\section*{How much resist noise is lost when the noise field is stored as cell averages?}

\textbf{Question.} I am building a mesoscale model of a bound-anion resist. The acids sit at random, mutually independent points with a uniform mean density $n$. The effect of each acid is spread by a normalised three-dimensional Gaussian whose standard deviation along each axis is $s$. The sum of these Gaussians is my blurred acid density $A(\mathbf r)$, and its fluctuations are the noise that I pass on to the development step.

The grid consists of cubic cells of side $b$, and each cell stores the average of $A$ over its volume. My data are:
\begin{itemize}
\item cell side $b=1$~nm;
\item blur $s=2$~nm, an assumed model parameter;
\item mean acid density $n=0.1$~nm$^{-3}$, also an assumed model parameter;
\item uniform exposure, with the cells so deep inside the film that its surfaces can be left out.
\end{itemize}

I would like to know four things.
\begin{enumerate}
\item[(a)] By what factor does the variance of a cell value fall below the variance of $A$ at a point, and what are the two standard deviations in nm$^{-3}$?
\item[(b)] Is there a simple estimate for small cells? I have two candidates, $b^2/(8s^2)$ and $b^2/(4s^2)$, and they can't both be right.
\item[(c)] How large may the cells be if the standard deviation is to fall by at most 1\%?
\item[(d)] Later I average blocks of $4\times4\times4$ cells. Does the loss carry over to the blocks, and may I cure it by scaling up the cell fluctuations?
\end{enumerate}

I am also puzzled by the plain counting estimate. A cell holds $nb^3=0.100$ acids on average, and $1/\sqrt{nb^3}$ gives a relative noise of 316\%, which looks nothing like my simulated field.

\section*{Answer}

In your model a cell value keeps 96.9\% of the point variance, so the variance loss is 3.05\% and the loss in standard deviation is 1.54\%. The right small-cell estimate of the variance loss is $b^2/(8s^2)$. The loss does not carry over to block averages, and scaling up the cells would spoil those averages. The derivation follows.

\subsection*{1. From the blur to the autocorrelation}

Write the field as a sum over the acid positions $\mathbf r_i$:
\begin{equation}
A(\mathbf r)=\sum_i g(\mathbf r-\mathbf r_i),\qquad
g(\mathbf r)=\frac{1}{(2\pi s^2)^{3/2}}\,e^{-r^2/(2s^2)} .
\label{field}
\end{equation}
Since $g$ integrates to one, the mean of $A$ is $n$. Independent points of uniform density form a homogeneous Poisson process, for which Campbell's theorem gives the covariance
\begin{equation}
C(\mathbf r-\mathbf r')=n\int g(\mathbf r-\mathbf q)\,g(\mathbf r'-\mathbf q)\,d^3q .
\label{campbell}
\end{equation}
The Gaussian is a product of three one-axis factors, so one axis is enough. Completing the square,
\begin{equation}
(x-q)^2+(x'-q)^2=2\left(q-\frac{x+x'}{2}\right)^2+\frac{(x-x')^2}{2},
\end{equation}
and integrating over $q$ gives
\begin{equation}
\frac{1}{2\pi s^2}\int_{-\infty}^{\infty}e^{-[(x-q)^2+(x'-q)^2]/(2s^2)}\,dq
=\frac{1}{2s\sqrt{\pi}}\,e^{-(x-x')^2/(4s^2)} .
\label{oneaxis}
\end{equation}
The product of the three axes is
\begin{equation}
C(\mathbf r)=\sigma^2e^{-r^2/(4s^2)},\qquad
\sigma^2=\frac{n}{(2s\sqrt\pi)^3}.
\label{corr}
\end{equation}

This settles the factor of two between your candidates. The blur has $2s^2$ in its exponent, but the autocorrelation contains the blur twice and has $4s^2$. Using $e^{-r^2/(2s^2)}$ as the autocorrelation amounts to replacing $s$ by $s/\sqrt2$ in equation (\ref{corr}), which turns $b^2/(8s^2)$ into $b^2/(4s^2)$.

The volume $(2s\sqrt\pi)^3$ is 356~nm$^3$ and holds 35.6 acids on average. The point standard deviation is therefore
\begin{equation}
\sigma=\frac{n}{\sqrt{n(2s\sqrt\pi)^3}}
=\frac{0.1\ \mathrm{nm^{-3}}}{\sqrt{35.6}}
=0.01675\ \mathrm{nm^{-3}},
\end{equation}
or 16.8\% of the mean.

\subsection*{2. Averaging over a cell}

The stored value is
\begin{equation}
\bar A=\frac{1}{b^3}\int_{\rm cell}A(\mathbf r)\,d^3r .
\end{equation}
Its variance is the covariance averaged over all pairs of points in the cell:
\begin{equation}
\mathrm{Var}(\bar A)=\frac{1}{b^6}\int_{\rm cell}\int_{\rm cell}
C(\mathbf r-\mathbf r')\,d^3r\,d^3r' .
\end{equation}
Because $r^2$ is a sum over the axes, the exponential factorises. A cube has the same range on each axis, hence
\begin{equation}
\mathrm{Var}(\bar A)=\sigma^2F(b)^3,\qquad
F(b)=\frac{1}{b^2}\int_0^b\!\int_0^b e^{-(x-x')^2/(4s^2)}\,dx\,dx' .
\label{F2}
\end{equation}

The integrand depends on the separation $u=|x-x'|$ alone. For a given $u$ the smaller coordinate runs over a length $b-u$, and either coordinate may be the smaller one. The double integral thus becomes
\begin{equation}
F(b)=\frac{2}{b^2}\int_0^b(b-u)\,e^{-u^2/(4s^2)}\,du .
\label{F1}
\end{equation}
The two parts are
\begin{equation}
\int_0^b e^{-u^2/(4s^2)}du=s\sqrt\pi\,\mathrm{erf}\!\left(\frac{b}{2s}\right)
\end{equation}
and
\begin{equation}
\int_0^b u\,e^{-u^2/(4s^2)}du=2s^2\left[1-e^{-b^2/(4s^2)}\right].
\end{equation}
Inserting them in equation (\ref{F1}) gives
\begin{equation}
F(b)=\frac{2s\sqrt\pi}{b}\,\mathrm{erf}\!\left(\frac{b}{2s}\right)
-\frac{4s^2}{b^2}\left[1-e^{-b^2/(4s^2)}\right].
\label{F}
\end{equation}
Both terms are dimensionless, since they contain lengths as ratios.

\subsection*{3. Your numbers: part (a)}

The ratio that enters the error function is
\begin{equation}
\frac{b}{2s}=\frac{1\ \mathrm{nm}}{2\times2\ \mathrm{nm}}=0.250 .
\end{equation}
The first term of equation (\ref{F}) is 1.95910 and the second is 0.969391. Their difference is
\begin{equation}
F=0.98971,\qquad F^3=0.96945.
\end{equation}
The variance loss is $1-F^3=3.05\%$. A standard deviation scales as the square root of a variance, so
\begin{equation}
\sigma_{\rm cell}=\sigma F^{3/2}
=0.01675\ \mathrm{nm^{-3}}\times0.98461
=0.01649\ \mathrm{nm^{-3}} .
\end{equation}
The relative noise of a cell is 16.5\%, against 16.8\% at a point.

A second route to $\sigma_{\rm cell}$ averages each acid's Gaussian over the cell before the random positions enter. On one axis, an acid at $q$ contributes the weight
\begin{equation}
w(q)=\frac{1}{2b}\left[\mathrm{erf}\!\left(\frac{b-q}{\sqrt2\,s}\right)
+\mathrm{erf}\!\left(\frac{q}{\sqrt2\,s}\right)\right].
\end{equation}
Campbell's theorem then gives
\begin{equation}
\sigma_{\rm cell}^2=n\left[\int_{-\infty}^{\infty}w(q)^2\,dq\right]^3 .
\end{equation}
Numerical integration of this expression yields $\sigma_{\rm cell}=0.01649$~nm$^{-3}$, in agreement with the closed form.

\subsection*{4. The small-cell estimate: part (b)}

Equation (\ref{F2}) says that $F$ is the mean of $e^{-(x-x')^2/(4s^2)}$ for two independent points spread uniformly over a length $b$. Each point has variance $b^2/12$, so the mean of $(x-x')^2$ is $b^2/6$. Expanding the exponential to first order gives
\begin{equation}
F\simeq1-\frac{b^2}{24s^2},\qquad
1-F^3\simeq\frac{b^2}{8s^2}\qquad(b\ll s).
\label{small}
\end{equation}
For your grid the estimate is
\begin{equation}
\frac{b^2}{8s^2}=\frac{(1\ \mathrm{nm})^2}{8\,(2\ \mathrm{nm})^2}
=3.125\%,
\end{equation}
against 3.055\% from the closed form.

The estimate errs on the high side, and this can be proved. The inequality $e^{-y}\ge1-y$, averaged over the pairs of points, gives $F\ge1-a$ with $a=b^2/(24s^2)$. For $0\le a\le1$ and $p\ge1$, Bernoulli's inequality states that $(1-a)^p\ge1-pa$. With $p=3$ and $p=3/2$ it follows that
\begin{equation}
1-F^3\le\frac{b^2}{8s^2},\qquad
1-F^{3/2}\le\frac{b^2}{16s^2}\qquad(b^2\le24s^2).
\label{bound}
\end{equation}
The first bound concerns the variance and the second the standard deviation.

The same coefficient follows from the gradient of the field, which shows where the variance goes. For each realisation, the cell average of $A^2$ equals $\bar A^2$ plus the spatial variance of $A$ inside the cell. Taking expectations and subtracting $n^2$ shows that the missing amount $\sigma^2(1-F^3)$ is the mean variance inside a cell. To leading order in $b$ the field there is linear, with gradient $\mathbf G$, and its spatial variance is $G^2b^2/12$. The mean square of each gradient component is minus the second derivative of $C$ at the origin:
\begin{equation}
\langle G_x^2\rangle=-\left.\frac{\partial^2C}{\partial x^2}\right|_{\mathbf r=0}
=\frac{\sigma^2}{2s^2}.
\end{equation}
Three components together give
\begin{equation}
3\times\frac{\sigma^2}{2s^2}\times\frac{b^2}{12}=\sigma^2\,\frac{b^2}{8s^2}.
\end{equation}
The lost noise is thus the variation of $A$ within the cells, which a single stored value cannot represent.

Your other candidate, $b^2/(4s^2)$, would predict 6.25\%. Even the closed form would return 5.97\% if it were fed the autocorrelation $e^{-r^2/(2s^2)}$, so the discrepancy comes from the correlation length and not from the expansion.

\subsection*{5. The largest cell: part (c)}

Let $\epsilon$ be the allowed fractional loss in standard deviation. By the second bound in equation (\ref{bound}), it is sufficient that
\begin{equation}
b\le4s\sqrt\epsilon
=4\times2\ \mathrm{nm}\times\sqrt{0.010}
=0.800\ \mathrm{nm}.
\end{equation}

The limit itself follows from $F(b)^{3/2}=1-\epsilon$. To see that this equation has one root, set $u=bt$ in equation (\ref{F1}):
\begin{equation}
F(b)=2\int_0^1(1-t)\,e^{-b^2t^2/(4s^2)}\,dt .
\label{mono}
\end{equation}
For $0<t<1$ the integrand falls as $b$ grows, so $F$ decreases steadily from one towards zero. Solving numerically with your data gives
\begin{equation}
b_{\max}=0.804\ \mathrm{nm}.
\end{equation}
Your present cells of 1~nm exceed this limit, in line with their loss of 1.54\%. Since $b$ and $s$ enter through their ratio, doubling the blur doubles the permitted cell side.

\subsection*{6. Blocks of cells: part (d)}

The cells of a block have equal volumes and fill it without overlap. The mean of their 64 stored averages is therefore the average of $A$ over a cube of side $4b$:
\begin{equation}
\frac{1}{64}\sum_{j=1}^{64}\bar A_j
=\frac{1}{(4b)^3}\int_{\rm block}A(\mathbf r)\,d^3r .
\end{equation}
Its variance is $\sigma^2F(4b)^3$. For your block side of 4~nm, equation (\ref{F}) gives
\begin{equation}
F(4b)=0.86153,\qquad F(4b)^3=0.6395.
\end{equation}
The same block variance would result from any finer division into cells that store true averages. The cell-level loss does not compound.

The correlations between cells account for this. On one axis, two cells whose positions differ by $k$ cells have the covariance factor
\begin{equation}
H_k=\int_{-1}^{1}(1-|t|)\,e^{-b^2(k+t)^2/(4s^2)}\,dt,\qquad H_0=F(b).
\end{equation}
Among the 16 ordered pairs from four cells in a row, 4 have $k=0$, 6 have separation 1, 4 have separation 2 and 2 have separation 3. Hence
\begin{equation}
\frac{4H_0+6H_1+4H_2+2H_3}{16}=F(4b),
\end{equation}
and numerical integration of the left side gives 0.86153, as required.

Now suppose that you multiply every cell fluctuation $\bar A-n$ by $F(b)^{-3/2}$. The cell variance becomes $\sigma^2$, but the block variance becomes
\begin{equation}
\sigma^2\,\frac{F(4b)^3}{F(b)^3},
\end{equation}
which is too large by $F(b)^{-3}-1=3.15\%$. The scaling repairs the one-point variance at the expense of the block averages. Smaller cells reduce the first error without introducing the second.

\subsection*{7. Why plain counting looks so different}

For $b\gg s$ the error function in equation (\ref{F}) tends to one, and the second term is smaller than the first by a factor that tends to $2s/(b\sqrt\pi)$. Then $F\to2s\sqrt\pi/b$, and with equation (\ref{corr})
\begin{equation}
\sigma^2F^3\to\frac{n}{(2s\sqrt\pi)^3}\left(\frac{2s\sqrt\pi}{b}\right)^3=\frac{n}{b^3}.
\end{equation}
The relative noise becomes $1/\sqrt{nb^3}$, which is your counting estimate. It belongs to cells much wider than the blur, whereas your cells are narrower than $s$. In your grid each acid is shared among many cells. The number that sets the point noise is therefore the 35.6 acids in the volume $(2s\sqrt\pi)^3$, and not the 0.100 acids in one cell.

The cell side $b$ is varied in the plot of the relative noise of a cell average, with the blur fixed at $s=2$~nm and the mean acid density at $n=0.1$~nm$^{-3}$. For narrow cells the noise stays close to the point value, while the counting estimate lies far above it. For wide cells the noise falls and approaches the counting estimate from below.

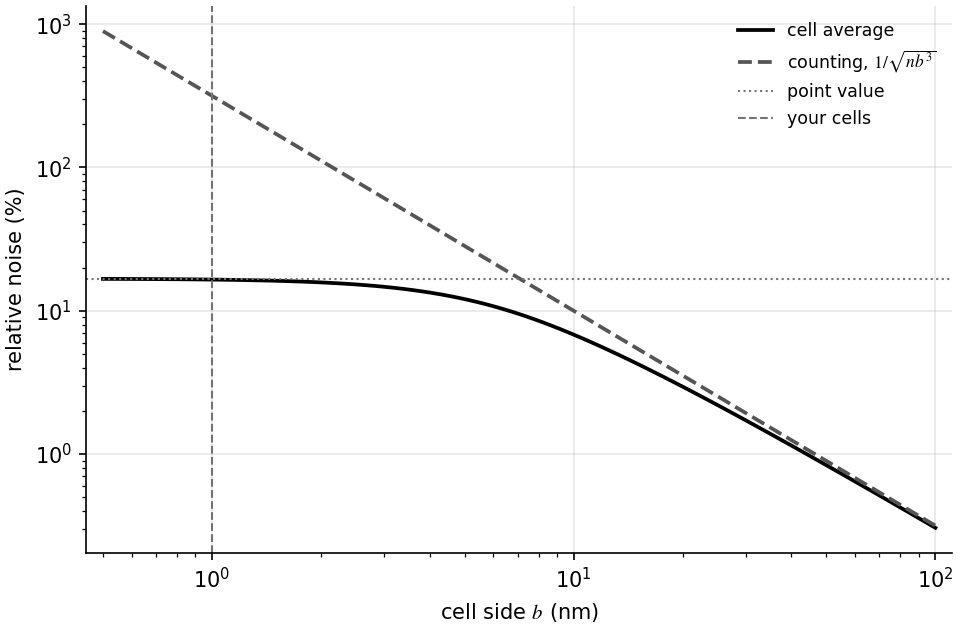

